# Appendix: Response of the amorphous fraction to changes in an argon implant

## Model and conventions

Argon ions strike crystalline silicon at room temperature. The model follows a thin layer at fixed depth, whose amorphous area fraction is $f$. The fluence $\Phi$ is the number of ions per unit area of the surface. Four premises define the model:

- An ion converts crystalline area directly with cross-section $\sigma_a>0$.
- An ion also converts crystalline area by stimulation at existing damage, with cross-section $\sigma_s f$, where $\sigma_s\ge 0$.
- Impacts are uncorrelated in position, so a fraction $1-f$ of them meets crystalline material.
- Both cross-sections stay constant during an implant, and no amorphous area recrystallises.

The rate law is then

$$\frac{df}{d\Phi}=(\sigma_a+\sigma_s f)(1-f),\qquad f(0)=0 .$$

The abbreviations $\Sigma=\sigma_a+\sigma_s$ and $\rho=\sigma_s/\sigma_a$ are used below.

## Closed solution

Separation of variables needs the partial fractions

$$\frac{1}{(\sigma_a+\sigma_s f)(1-f)}=\frac1\Sigma\left[\frac{\sigma_s}{\sigma_a+\sigma_s f}+\frac{1}{1-f}\right].$$

Integration from $0$ to $f$ gives the fluence at which the fraction $f$ is reached:

$$\Phi(f)=\frac1\Sigma\ln\frac{\sigma_a+\sigma_s f}{\sigma_a(1-f)} .$$

Solving for $f$ yields

$$f(\Phi)=1-\frac{\sigma_a+\sigma_s}{\sigma_s+\sigma_a e^{(\sigma_a+\sigma_s)\Phi}} .$$

The fraction rises steadily and stays below 1 at finite fluence. Its curvature follows from differentiating the rate law once more:

$$\frac{d^2f}{d\Phi^2}=(\sigma_s-\sigma_a-2\sigma_s f)\frac{df}{d\Phi}.$$

The slope therefore first grows and then falls if and only if $\sigma_s>\sigma_a$. In that case the curve is sigmoidal, with its inflection at

$$f_i=\frac{\sigma_s-\sigma_a}{2\sigma_s},\qquad \Phi_i=\frac{\ln(\sigma_s/\sigma_a)}{\sigma_a+\sigma_s}.$$

The second expression comes from inserting $f_i$ into $\Phi(f)$, where the argument of the logarithm becomes $\rho$.

## The question

The reference implant has a fluence $\Phi_0$ of 5 × 10¹³ cm⁻². Its assumed cross-sections are $\sigma_a$ = 0.5 nm² and $\sigma_s$ = 4 nm², so that $\rho$ = 8. All numerical results below are those of this model.

Three quantities describe the outcome: the fraction $f$ after the implant, the fluence $\Phi_t$ needed to reach a target fraction $f_t$ = 0.9, and the inflection fluence $\Phi_i$. How do they respond, in sign and size, if one of the following is changed while everything else is kept?

- **A.** The fluence is doubled.
- **B.** The direct cross-section $\sigma_a$ is doubled.
- **C.** The stimulated cross-section $\sigma_s$ is doubled.
- **D.** The wafer is warmer. This is represented by the assumption that $\sigma_s$ drops to a quarter while $\sigma_a$ is unchanged.
- **E.** An earlier implant has left an amorphous fraction $f_0$ = 0.2, and $\Phi$ is counted from the start of the new implant.
- **F.** The ion flux is doubled at the same fluence, with unchanged cross-sections.

## Prediction by reasoning

**A: more fluence.** The fraction must rise. For the size, consider the crystalline fraction, which obeys

$$-\frac{d\ln(1-f)}{d\Phi}=\sigma_a+\sigma_s f .$$

The right-hand side grows with $f$. The second half of the doubled implant thus removes a larger share of the remaining crystal than the first half did, and

$$1-f(2\Phi_0)<[1-f(\Phi_0)]^2 .$$

The quantities $\Phi_t$ and $\Phi_i$ belong to the curve and not to the point where the implant stops, so they do not change.

**B and C: larger cross-sections.** Either change raises the rate at every $f$ between 0 and 1, by a factor between 1 and 2. The fluence needed for any such fraction is the integral of the inverse rate. It therefore falls, but by less than half. Doubling both cross-sections together would halve it, which is equivalent to doubling the fluence. Hence the fractions in B and C lie between the reference value and the value in A.

The relative weight of the two cross-sections follows from the same integral. Differentiating it with respect to $\sigma_a$ gives

$$w_a\equiv-\frac{\partial\ln\Phi_t}{\partial\ln\sigma_a}=\frac1{\Phi_t}\int_0^{\Phi_t}\frac{\sigma_a}{\sigma_a+\sigma_s f}\,d\Phi .$$

The integrand is the share of direct impacts in the conversion rate. The sensitivity to $\sigma_a$ is thus the fluence average of that share. The sensitivity to $\sigma_s$ is the average of the stimulated share, $w_s=1-w_a$. The cross-section that carries more of the conversion, averaged in this way, has the greater influence on $\Phi_t$ for small changes.

**B, C and D: the inflection.** A larger $\sigma_a$ lowers the logarithm in $\Phi_i$ and raises the denominator, so $\Phi_i$ falls. A change in $\sigma_s$ has two opposing effects. Stronger stimulation speeds up the conversion, but it also moves the inflection to a higher fraction $f_i$. The balance is visible in

$$\sigma_a\Phi_i=\frac{\ln\rho}{1+\rho},\qquad \frac{d(\sigma_a\Phi_i)}{d\rho}=\frac{1+1/\rho-\ln\rho}{(1+\rho)^2}.$$

The numerator of the derivative decreases steadily from 2 at $\rho=1$ and has a single zero $\rho^*$, given by $\rho^*(\ln\rho^*-1)=1$. With the Lambert function $W$, defined by $W(x)e^{W(x)}=x$, the zero is

$$\rho^*=e^{1+W(1/e)},$$

which equals 3.59. The reference ratio lies above $\rho^*$, so in C the inflection moves to lower fluence. In D the ratio drops from 8 to 2 and crosses $\rho^*$. The inflection fluence first rises and then falls again. The two ends can be compared directly:

$$\frac{\ln 8}{9}=\frac{3\ln 2}{9}=\frac{\ln 2}{3}.$$

The predicted net shift of $\Phi_i$ in D is zero.

**D: the other two quantities.** Weaker stimulation lowers the rate at every $f$ between 0 and 1, by a factor between 1 and 4. The fraction after the implant falls, and $\Phi_t$ grows by less than a factor of 4. The fraction cannot fall below the value for direct impacts alone, $1-e^{-\sigma_a\Phi_0}$.

**E: earlier damage.** The rate depends on $f$ and not on how $f$ was reached. The new implant therefore continues along the reference curve from the point $f_0$. Every later point on that curve is reached earlier by the same fluence

$$\Phi_{\rm pre}=\frac1\Sigma\ln\frac{\sigma_a+\sigma_s f_0}{\sigma_a(1-f_0)} .$$

This saving does not depend on the target, provided that the target exceeds $f_0$. Since $f_0$ lies below $f_i$, the inflection is still ahead and is shifted by the same amount.

**F: higher flux.** With flux $J$ and time $t$, $d\Phi=J\,dt$. The time rate $df/dt$ is proportional to $J$, but $df/d\Phi$ does not contain it. At equal fluence all three responses are zero, while the implant takes half the time.

## Calculation

For A to D the changed parameters are inserted into the closed expressions. For E the solution with initial value $f_0$ is

$$f(\Phi)=1-\frac{\Sigma}{\sigma_s+K e^{\Sigma\Phi}},\qquad K=\frac{\sigma_a+\sigma_s f_0}{1-f_0}.$$

| Case | $f$ after the implant | $\Phi_t$ (cm⁻²) | $\Phi_i$ (cm⁻²) |
|---|---|---|---|
| Reference | 0.485 | 9.79 × 10¹³ | 4.62 × 10¹³ |
| A: $\Phi_0$ doubled | 0.908 | 9.79 × 10¹³ | 4.62 × 10¹³ |
| B: $\sigma_a$ doubled | 0.691 | 7.66 × 10¹³ | 2.77 × 10¹³ |
| C: $\sigma_s$ doubled | 0.803 | 5.93 × 10¹³ | 3.26 × 10¹³ |
| D: $\sigma_s$ quartered | 0.271 | 2.22 × 10¹⁴ | 4.62 × 10¹³ |
| E: initial fraction $f_0$ | 0.768 | 7.17 × 10¹³ | 2.00 × 10¹³ |
| F: flux doubled | 0.485 | 9.79 × 10¹³ | 4.62 × 10¹³ |

**Case A.** The crystalline fraction drops from 0.515 to 0.0918. The bound from the reasoning, the square of the reference value, is 0.265.

**Cases B and C.** Differentiating the closed form of $\Phi_t$ gives the averaged direct share without an integral:

$$w_a=\frac{\sigma_a}{\Sigma}+\frac{\sigma_s f_t}{(\sigma_a+\sigma_s f_t)\,\Sigma\Phi_t}.$$

For the reference implant $w_a$ = 0.310 and $w_s$ = 0.690. A small relative increase in $\sigma_s$ therefore lowers $\Phi_t$ more than the same relative increase in $\sigma_a$. If these sensitivities are held constant over a doubling, $\Phi_t$ is multiplied by $2^{-w_a}$ = 0.806 in B and by $2^{-w_s}$ = 0.620 in C. The closed solution gives the factors 0.782 and 0.605. Both lie between one half and 1, and C has the larger effect.

**Case D.** The target fluence grows by a factor of 2.27, within the predicted limit of 4. The final fraction stays above the direct-impact value of 0.221. The inflection fluence returns to its reference value, although the curve has changed: the inflection now lies at $f_i$ = 0.250 instead of 0.438. Between the two end points, $\Phi_i$ passes through its maximum. There $\ln\rho^*=(1+\rho^*)/\rho^*$, so that

$$\Phi_{i,\max}=\frac{1}{\rho^*\sigma_a},$$

which is 5.57 × 10¹³ cm⁻².

**Case E.** The earlier damage saves 2.62 × 10¹³ cm⁻², or 26.7 % of the reference $\Phi_t$. The same fluence is subtracted from $\Phi_i$.

The plot below shows $f(\Phi)$ for the reference implant, with $\sigma_a$ = 0.5 nm² and $\sigma_s$ = 4 nm², and for cases B to E, each with only the stated change; the lines mark $\Phi_0$ = 5 × 10¹³ cm⁻² and $f_t$ = 0.9. Cases C, E and B, in this order, give the highest fractions at $\Phi_0$ and also reach the target first, while D lags behind the reference in both respects. The curve of E is the reference curve moved to lower fluence, whereas B, C and D change its shape.

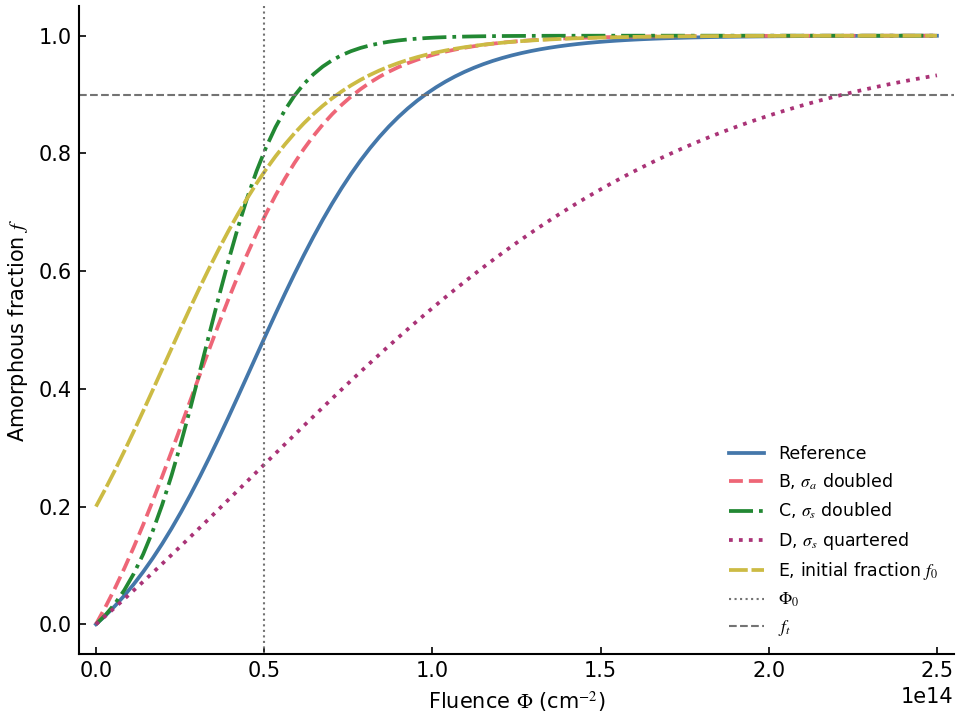

## What the responses determine

Case D shows that the inflection fluence does not determine $\sigma_s$ uniquely, even when $\sigma_a$ is known. The height of the inflection removes the ambiguity. Solving $f_i=(\sigma_s-\sigma_a)/(2\sigma_s)$ for the ratio gives

$$\rho=\frac{1}{1-2f_i}.$$

Together with $\Phi_i$, this fixes both cross-sections for a sigmoidal curve:

$$\sigma_a=\frac{\ln\rho}{(1+\rho)\Phi_i},\qquad \sigma_s=\rho\,\sigma_a .$$

Applied to the reference and to case D, these relations return the same $\sigma_a$ and two values of $\sigma_s$ that differ by the factor of 4 imposed at the start.